**Conventions.** Classical point ions of charge $Ze$ and density $n$ form a fluid in a rigid neutralizing background. In Gaussian units $v=(Ze)^2/r$, $\beta=1/k_BT$, $k_D^2=4\pi n\beta(Ze)^2$, $a=(3/4\pi n)^{1/3}$ and $\Gamma=\beta(Ze)^2/a$, so $k_D^2a^2=3\Gamma$. Hats denote Fourier transforms, $g=1+h$ is the pair distribution, and the Ornstein–Zernike (OZ) equation $S=1+n\hat h=1/(1-n\hat c)$ defines $c$. Unmarked integrals run over $d^3r$. Density derivatives are taken at fixed $T$, with the background following $n$.

**At the expansion of $S$: no pressure yet.** Put $c_R=c+\beta v$, and suppose $\hat c_R=c_0+O(k^2)$ and $\int r^4|h|<\infty$. Since $n\beta\hat v=k_D^2/k^2$,

$$S=\frac{k^2/k_D^2}{1+k^2/k_s^2+O(k^4)},\qquad \frac{k_D^2}{k_s^2}=\chi_S\equiv1-nc_0 .$$

Inserting $\sin(kr)/kr=1-k^2r^2/6+k^4r^4/120-\dots$ in $\hat h$ and matching powers gives

$$n\int h=-1,\qquad n\int r^2h=-\frac{6}{k_D^2},\qquad n\int r^4h=-\frac{120\chi_S}{k_D^4}.\tag{1}$$

The first two are the perfect-screening rules. They contain no $c_0$, so any closure meeting these premises satisfies them.

**At the compressibility: the assumption.** Let $f(n)$ be the excess free energy per volume, $\mu=f'$ and $P=nk_BT+n\mu-f$. Then

$$\chi_T\equiv\beta\,\partial_nP=1+n\,\partial_n(\beta\mu).$$

Assume that $-k_BTc_R$ is the second functional derivative of a free energy, ideal and mean-field Coulomb parts removed, which reduces to $\int f(n(\mathbf r))$ for slowly varying density, *with this same $f$*. A long-wave perturbation then gives $c_0=-\beta f''$, hence the compressibility rule $\chi_S=\chi_T$. We now drop this assumption and take both $c$ and $f$ from a closure.

**At the pressure: which $f$ a closure has.** The hypernetted-chain (HNC) closure is $c_R=h-\ln g$. The mean spherical approximation (MSA) sets $g=0$ for $r<\sigma$ and $c_R=0$ for $r>\sigma$; for point ions we fix $\sigma$ by $g(\sigma^+)=0$. With $\theta=1$ for HNC, $\theta=0$ for MSA and $\psi=g\ln g-h-h^2/2$, consider

$$\beta f=\frac{n^2}{2}\int(h\beta v+\theta\psi)+\frac12\int\frac{d^3k}{(2\pi)^3}\left[n\hat h-\ln(1+n\hat h)\right].$$

Its variation with $h$ is $\frac{n^2}{2}\int[c_R+\theta(\ln g-h)]\,\delta h$, which vanishes between neighbouring solutions. In HNC the bracket is zero. In MSA $c_R=0$ outside the core, $\delta h=0$ inside, and the continuity of $g$ leaves no term from the moving edge. First derivatives of $f$ may therefore be taken at fixed $h$.

The derivative of $\beta f$ with respect to $\ln[(Ze)^2]$ is $nu$, where $u=\frac n2\int h\beta v$ is the excess energy per ion in units of $k_BT$. Thus $f$ is the free energy obtained by charging. Since $\beta f/n$ is a function of $\Gamma\propto n^{1/3}$, we have $\beta P/n=1+u/3$ and

$$\chi_T=1+\frac u3+\frac\Gamma9\frac{du}{d\Gamma}.\tag{2}$$

**At the equality $\chi_S=\chi_T$: the missing term.** Differentiating $\beta f$ with respect to $n$ and using OZ gives

$$\beta\mu=n\int\left(h\beta v+\theta\psi+\tfrac12hc\right).$$

Write $h\beta v=gc_R-c_R-hc$. Both closures obey $gc_R=-\theta g(\ln g-h)$, so

$$\beta\mu=-nc_0+W,\qquad W=\frac n2\int h(\theta h-c).$$

A further derivative, now along the family of solutions, gives the correction:

$$\boxed{\Delta\equiv\chi_T-\chi_S=-n^2\,\partial_nc_0+n\,\partial_nW.}\tag{3}$$

The fourth moment becomes $-120(\chi_T-\Delta)/k_D^4$. The first change in $S$, relative to the compressibility rule, is the added term $\Delta\,k^4/k_D^4$.

**At the MSA solution: what (3) needs.** Put $\eta=\pi n\sigma^3/6$, $\kappa=k_D\sigma$, $x=r/\sigma$ and $s=\sqrt{12\eta(2+\eta)}$. For $g(\sigma^+)=0$, the Palmer–Weeks solution of the MSA for charged hard spheres in a uniform background reads

$$\kappa=\frac{s(2+4\eta+s)}{2(1-\eta)^3},\qquad \Gamma=\frac{\kappa^2}{12\eta^{2/3}},\qquad u=\frac{\kappa s-\kappa^2(1+\eta-\eta^2/5)}{24\eta},$$

$$c=A+\frac{\kappa^2}{6}x^2+\frac\eta2(A+2u)x^3+\frac{\eta\kappa^2}{60}x^5\qquad(x<1).$$

Continuity with the outer form $c=-\kappa^2/(24\eta x)$ at $x=1$ fixes $A$. Integrating $c_R$ over the core gives

$$nc_0=\kappa^2\left(\frac12+\frac{4\eta}5+\frac{\eta^2}{20}\right)+2\eta(4+\eta)A+4\eta^2u .$$

At $r=0$ the OZ equation reads $-1-A=n\int hc$, so $W=(1+A)/2$. On functions of $\Gamma$, such as $nc_0$ and $W$, $n\partial_n=\frac13\Gamma\,d/d\Gamma$.

**At $\Gamma$ = 100: the size.** The MSA has $\eta$ = 0.2857 and $u$ = -87.05. The two terms of (3) are 33.68 and -20.17, so $\Delta$ = 13.50.

| Route | $\chi$ | $-120\chi/(k_Da)^4$ |
|---|---|---|
| Structure, $\chi_S=1-nc_0$ | -51.36 | 0.0685 |
| Pressure, $\chi_T$ from (2) | -37.86 | 0.0505 |

Both coefficients are negative, so $k_s^2<0$ by either route. The MSA fourth moment $na^{-4}\int r^4h$, the last entry of the first row, exceeds the prediction from the MSA's own pressure by 36%. Relative to the leading term $k^2/k_D^2$, the added term in $S$ is 0.045 $(ka)^2$.

**At larger $\Gamma$: the gap persists.** As $\eta\to1$, $\Gamma\to\infty$, and the formulas give $u/\Gamma\to-9/10$, $A/\Gamma\to-6/5$ and $nc_0/\Gamma\to3/5$. Then (3) yields $\Delta/\Gamma\to2/5-1/5=1/5$, and $\chi_S/\chi_T\to3/2$.

How does the gap between the two routes open as the coupling grows? The plot shows $\chi_S$, $\chi_T$ from (2) and $\Delta$ from (3), each divided by $\Gamma$, for the MSA with $g(\sigma^+)=0$. The two routes lie close together at $\Gamma$ = 10 and then separate: $\chi_S/\Gamma$ tends to $-3/5$ and $\chi_T/\Gamma$ to $-2/5$, while their difference $\Delta/\Gamma$ rises through 0.135 at $\Gamma$ = 100 toward $1/5$.

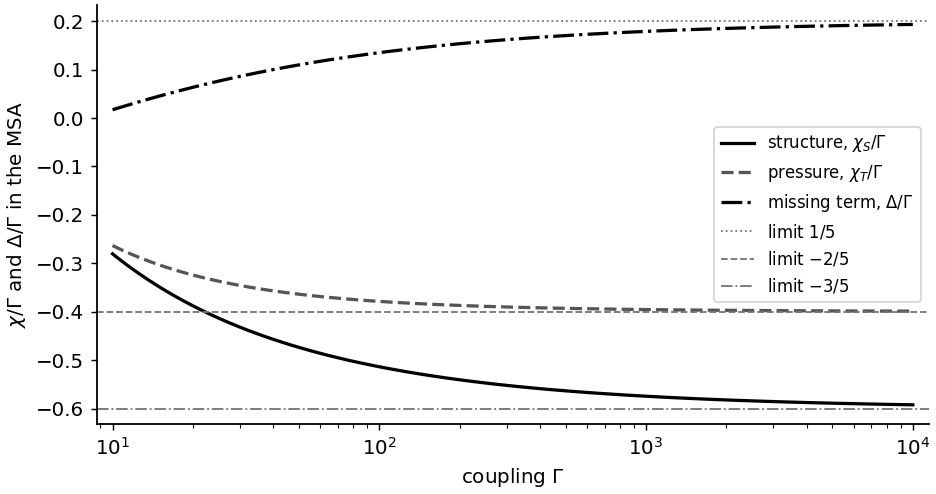

**At the numerical check.** A converged solution of either closure must satisfy (1) with its own $\chi_S$, and (3) with derivatives taken from solutions at neighbouring $\Gamma$. The numbers above belong to the MSA. For HNC, (3) is evaluated with the HNC functions, and $W$ includes the term $\frac n2\int h^2$. In both cases the quantity that tests the numerical solution is the residual $\chi_T-\chi_S-\Delta$, which must vanish.